# The eigenfunction assumption in the Hiller–Sucher–Feinberg identity

## Conventions and statement

We use atomic units, so densities are in $a_0^{-3}$. The nuclei are clamped point charges, and the Hamiltonian $H=-\tfrac12\sum_i\nabla_i^2+V$ contains the full Coulomb potential energy $V$ and no spin operators. Electron $i$ has distance $r_i$ from the chosen origin and angular momentum $\mathbf L_i$ about it. The derivative $\partial/\partial r_i$ is taken with the direction of that electron and the positions of the others fixed.

The wavefunction $\Psi$ is normalised and continuous, has bounded first derivatives, decays exponentially, and has a square-integrable $H\Psi$. If it is also an **eigenfunction** of $H$, the Hiller–Sucher–Feinberg (HSF) identity holds:

$$\langle\delta(\mathbf r_i)\rangle=\frac1{2\pi}\left\langle\frac{\partial V}{\partial r_i}-\frac{L_i^2}{r_i^3}\right\rangle. \tag{1}$$

The Fermi contact term of the Breit–Pauli Hamiltonian is proportional to the spin density at a nucleus. With the origin on that nucleus and $\sigma_i=\pm1$ for spin up or down, the two sides of (1) give two expressions for this density:

$$\rho=\sum_i\langle\sigma_i\,\delta(\mathbf r_i)\rangle,\qquad \rho_{\rm HSF}=\frac1{2\pi}\sum_i\left\langle\sigma_i\left(\frac{\partial V}{\partial r_i}-\frac{L_i^2}{r_i^3}\right)\right\rangle. \tag{2}$$

We drop the eigenfunction assumption, keep the other premises, and find the difference between the two.

## Where the assumption enters

Pick one electron, write $r=r_i$ and $u=r\Psi$, and let a prime denote $\partial/\partial r$. Define $D_i=\partial/\partial r_i+1/r_i$, so that $rD_i\Psi=u'$. For any real number $E$,

$$r(H-E)\Psi=-\tfrac12u''+\frac{L_i^2}{2r^2}u+Vu+(T_{\rm rest}-E)u,$$

where $T_{\rm rest}$ is the kinetic energy of the other electrons. Multiply by $2u'^*$ and take the real part. Then integrate over $r$ from $0$ to $\infty$, over the solid angle and over the remaining coordinates. The four terms contribute as follows.

1. **Radial kinetic energy.** The integrand is $-\tfrac12\,\partial_r|u'|^2$, which leaves $\tfrac12|u'|^2$ at the origin. There $u'=\Psi$, independent of direction, so the solid angle supplies $4\pi$ and the result is $2\pi\langle\delta(\mathbf r_i)\rangle$.
2. **Centrifugal energy.** The integrand is $\partial_r|\mathbf L_iu|^2/(2r^2)$, and integration by parts gives $\langle L_i^2/r_i^3\rangle$. The boundary term vanishes because a bounded gradient makes $\mathbf L_i\Psi$ of order $r$.
3. **Potential energy.** The integrand $V\,\partial_r|u|^2$ gives $-\langle\partial V/\partial r_i\rangle$. The boundary term $V|u|^2$ goes to zero at least as fast as $r$.
4. **The rest.** The operator $T_{\rm rest}-E$ is Hermitian and independent of $r$. Its term is a total derivative of a quantity that vanishes at both ends, and contributes zero.

The sum is

$$2\,\mathrm{Re}\langle D_i\Psi|(H-E)\Psi\rangle=2\pi\langle\delta(\mathbf r_i)\rangle-\left\langle\frac{\partial V}{\partial r_i}-\frac{L_i^2}{r_i^3}\right\rangle. \tag{3}$$

The eigenvalue equation has not been used so far. It enters now: $(H-E)\Psi=0$ removes the left side and turns (3) into (1).

## The correction

Since $H$ does not act on spin, (3) holds for each spin component of $\Psi$ separately. Weighting with $\sigma_i$ and summing over electrons gives

$$\rho=\rho_{\rm HSF}+\Delta,\qquad \Delta=\frac1\pi\sum_i\mathrm{Re}\langle\sigma_iD_i\Psi|(H-E)\Psi\rangle. \tag{4}$$

The value of $\Delta$ does not depend on $E$. Take a smooth family of normalised trial functions $\Psi=\Psi_0+\epsilon\chi+O(\epsilon^2)$ around an eigenfunction $\Psi_0$ of energy $E_0$, and choose $E=E_0$. The first correction is

$$\Delta=\frac\epsilon\pi\sum_i\mathrm{Re}\langle\sigma_iD_i\Psi_0|(H-E_0)\chi\rangle+O(\epsilon^2). \tag{5}$$

This is linear in the error of the wavefunction. The energy error, $\langle\Psi-\Psi_0|(H-E_0)(\Psi-\Psi_0)\rangle$, is quadratic.

A one-electron ion shows that the linear coefficient can be nonzero. Take nuclear charge $Z$, spin up and $\Psi\propto e^{-\zeta r}$. Then $(H+\zeta^2/2)\Psi=(\zeta-Z)\Psi/r$ and $\langle r^{-2}\rangle=2\zeta^2$, so

$$\rho=\frac{\zeta^3}{\pi},\qquad\rho_{\rm HSF}=\frac{Z\zeta^2}{\pi},\qquad\Delta=\frac{\zeta^2(\zeta-Z)}{\pi}.$$

With $\epsilon=\zeta-Z$, the energy error is $\epsilon^2/2$, while $\Delta=Z^2\epsilon/\pi$ to first order. To the same order, $\rho$ and $\rho_{\rm HSF}$ exceed the eigenstate value $Z^3/\pi$ by $3Z^2\epsilon/\pi$ and $2Z^2\epsilon/\pi$. Thus $\Delta$ is the difference of two errors: adding it to $\rho_{\rm HSF}$ recovers the contact density of the trial function, not that of the eigenstate.

The correction $\Delta$ changes sign at $\zeta=Z$ with a finite slope, whereas the energy error only touches zero there. The plot shows $\Delta$ and the errors of $\rho$ and $\rho_{\rm HSF}$ relative to $Z^3/\pi$, and the energy error relative to the binding energy $Z^2/2$, so that the curves against $\zeta/Z$ hold for any $Z$. Over the range shown, $\rho_{\rm HSF}$ lies closer to the eigenstate value than $\rho$ does, and the gap between their curves is $\Delta$.

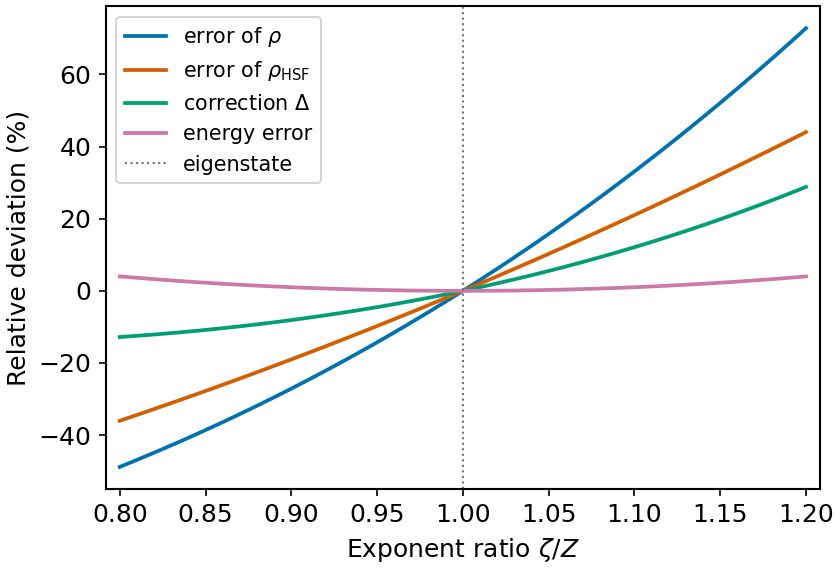

## The lithium 2s spin density

Take the three-electron Hamiltonian with $Z$ = 3 and the trial determinant $|1s{\uparrow}\,1s{\downarrow}\,2s{\uparrow}|$. Write the orbitals as $a(r)/(\sqrt{4\pi}\,r)$ for 1s and $b(r)/(\sqrt{4\pi}\,r)$ for 2s, with

$$a=2\zeta_1^{3/2}re^{-\zeta_1r},\qquad g=\frac{2}{\sqrt3}\zeta_2^{5/2}r^2e^{-\zeta_2r},\qquad b=\frac{g-Sa}{\sqrt{1-S^2}}.$$

The overlap $S=\int ag\,dr=8\sqrt3\,\zeta_1^{3/2}\zeta_2^{5/2}/(\zeta_1+\zeta_2)^4$ makes $a$ and $b$ orthonormal. Radial integrals run from $0$ to $\infty$ unless marked. The exponents $\zeta_1$ = 2.7 and $\zeta_2$ = 0.65 are assumed model parameters and give $S$ = 0.166.

For s orbitals, the angular average replaces $1/r_{ij}$ by $1/\max(r_i,r_j)$. For radial functions $p$ and $q$, define

$$Y_{pq}(r)=\int\frac{p(s)q(s)}{\max(r,s)}\,ds,\qquad Q_{pq}(r)=\int_0^rp(s)q(s)\,ds,$$

so that $Y_{pq}'=-Q_{pq}/r^2$.

### The two densities

In (2), $L_i^2$ gives zero. The contact, nuclear and direct Coulomb terms of the two 1s electrons cancel because their spins are opposite. The exchange term between $1s{\uparrow}$ and $2s{\uparrow}$ appears twice, once for each electron. Hence

$$\rho=\frac{b'(0)^2}{4\pi}=\frac{\zeta_1^3S^2}{\pi(1-S^2)},\qquad \rho_{\rm HSF}=\frac1{2\pi}\int\frac{(Z-2Q_{aa})\,b^2+2Q_{ab}\,ab}{r^2}\,dr. \tag{6}$$

### The correction, term by term

Equation (4) needs no knowledge of $\Psi_0$, so we evaluate it in full. The operator $\sum_i\sigma_iD_i$ replaces one radial function at a time by its derivative. The component along that same orbital is zero, since $\int aa'\,dr=\int bb'\,dr=0$. A component along another occupied orbital of the same spin makes the determinant vanish. What remains are single excitations, for which the Slater–Condon rules give

$$\Delta=\frac1\pi\sum_k\sigma_k\langle(1-P_k)D\phi_k|F_k\phi_k\rangle. \tag{7}$$

Here $\phi_k$ runs over the occupied spin orbitals, $P_k$ projects on those with the spin of $\phi_k$, and $F_k$ is the Fock operator for that spin. With $h=-\tfrac12\,d^2/dr^2-Z/r$,

$$F_\uparrow b=hb+2Y_{aa}b-Y_{ab}a,\qquad F_\downarrow a=ha+(Y_{aa}+Y_{bb})a,\qquad F_\uparrow a=F_\downarrow a-Y_{ab}b.$$

Put $\kappa=\int ba'\,dr=-\int ab'\,dr$. The projected derivatives are $b'+\kappa a$ for $2s{\uparrow}$, $a'-\kappa b$ for $1s{\uparrow}$ and $a'$ for $1s{\downarrow}$. Inserting them in (7) gives $\Delta=\Delta_{\rm val}+\Delta_{\rm mix}+\Delta_{\rm pol}$, with

$$\Delta_{\rm val}=\frac1\pi\int(b'+\kappa a)\,F_\uparrow b\,dr,\qquad \Delta_{\rm mix}=-\frac\kappa\pi\int b\,F_\downarrow a\,dr,$$

$$\Delta_{\rm pol}=-\frac1\pi\int(a'-\kappa b)\,Y_{ab}\,b\,dr.$$

The first two terms vanish when the orbitals make the energy stationary. Let $v$ be orthogonal to $a$ and $b$, and let $t$ be small. The change $b\to b+tv$ shifts the energy by $2t\int vF_\uparrow b\,dr$. The rotation $a\to a+tb$, $b\to b-ta$ shifts it by $2t\int bF_\downarrow a\,dr$. At a restricted Hartree–Fock solution both shifts vanish, so $F_\uparrow b$ is a combination of $a$ and $b$, and $\Delta_{\rm val}=\Delta_{\rm mix}=0$.

The third term describes core spin polarisation. Varying the shared 1s orbital constrains the sum $(F_\uparrow+F_\downarrow)a$, whereas $\Delta_{\rm pol}$ contains the difference $(F_\uparrow-F_\downarrow)a=-Y_{ab}b$. If the two core orbitals may differ and each spin orbital solves its own Fock equation, every $F_k\phi_k$ lies in the occupied space and (7) vanishes. The unrestricted Fock equations therefore suffice for $\Delta=0$, and agreement of the two densities does not certify an eigenfunction.

### Size

| Quantity | Value in $a_0^{-3}$ | Percent of $\rho$ |
|---|---|---|
| $\rho$ | 0.17812 | 100 |
| $\rho_{\rm HSF}$ | 0.18154 | 101.9 |
| $\Delta_{\rm val}$ | 0.00800 | 4.5 |
| $\Delta_{\rm mix}$ | -0.00332 | -1.9 |
| $\Delta_{\rm pol}$ | -0.00809 | -4.5 |
| $\Delta$ | -0.00341 | -1.9 |

The sum of the three terms equals $\rho-\rho_{\rm HSF}$ obtained from (6). For this model determinant, applying the HSF identity as if $\Psi$ were an eigenfunction overstates the determinant's own spin density, and hence its Fermi contact coupling, by 1.9%. That net figure includes a cancellation: the valence term is positive, the other two are negative, and the polarisation term alone is 2.4 times the total.